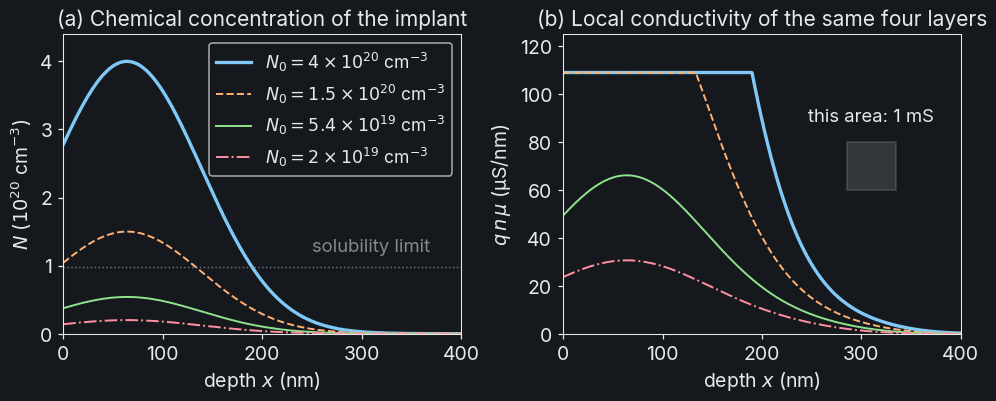

How much resistance does a current meet when it flows along an implanted layer, parallel to the surface? The layers here are modelled with values close to those of silicon in GaN. Panel (b) gives the local conductivity $\sigma(x) = q\,n\,\mu$ at each depth $x$: carrier charge times carrier density times mobility.

**Derivation.** Cut out a square of side $L$, seen from above, and divide it into thin horizontal sheets of thickness $dx$. Each sheet has length $L$ and cross-section $L\,dx$, so its conductance is

$$dG = \sigma(x)\,\frac{L\,dx}{L} = \sigma(x)\,dx .$$

The side $L$ cancels, so a square of any size gives the same result. The sheets conduct in parallel, so their conductances add:

$$\frac{1}{R_s} = \int \sigma(x)\,dx .$$

The sheet resistance $R_s$ is therefore one over the area under a curve in panel (b).

**Test.** Take the solid blue curve. Multiply the height of its plateau by the depth at which the plateau ends. You should get about 20.7 mS.

For the tail, use trapezoids 50 nm wide, starting at that edge. The heights are about 109, 37, 11, 3 and 0 µS/nm, so the area is

$$50\,(54.5 + 37 + 11 + 3)\ \text{µS} \approx 5.3\ \text{mS}.$$

Together that makes 26.0 mS, or $R_s \approx 38.5\ \Omega$. Fine numerical integration of the model gives $39.2\ \Omega$. Our value is slightly low because the tail sags below the straight tops of the trapezoids, which overestimate its area.

**Your turn.** Estimate how many grey squares would fit between the dashed orange curve and the blue one. Subtract that many millisiemens from 26.0 and invert: you should land near $47\ \Omega$, the orange layer's resistance.

So 2.7 times as much dopant lowers the resistance by only about a sixth. In the model, dopant above the solubility limit supplies no carriers. The extra atoms leave the plateau's height unchanged and only push its edge and tail deeper.

The calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
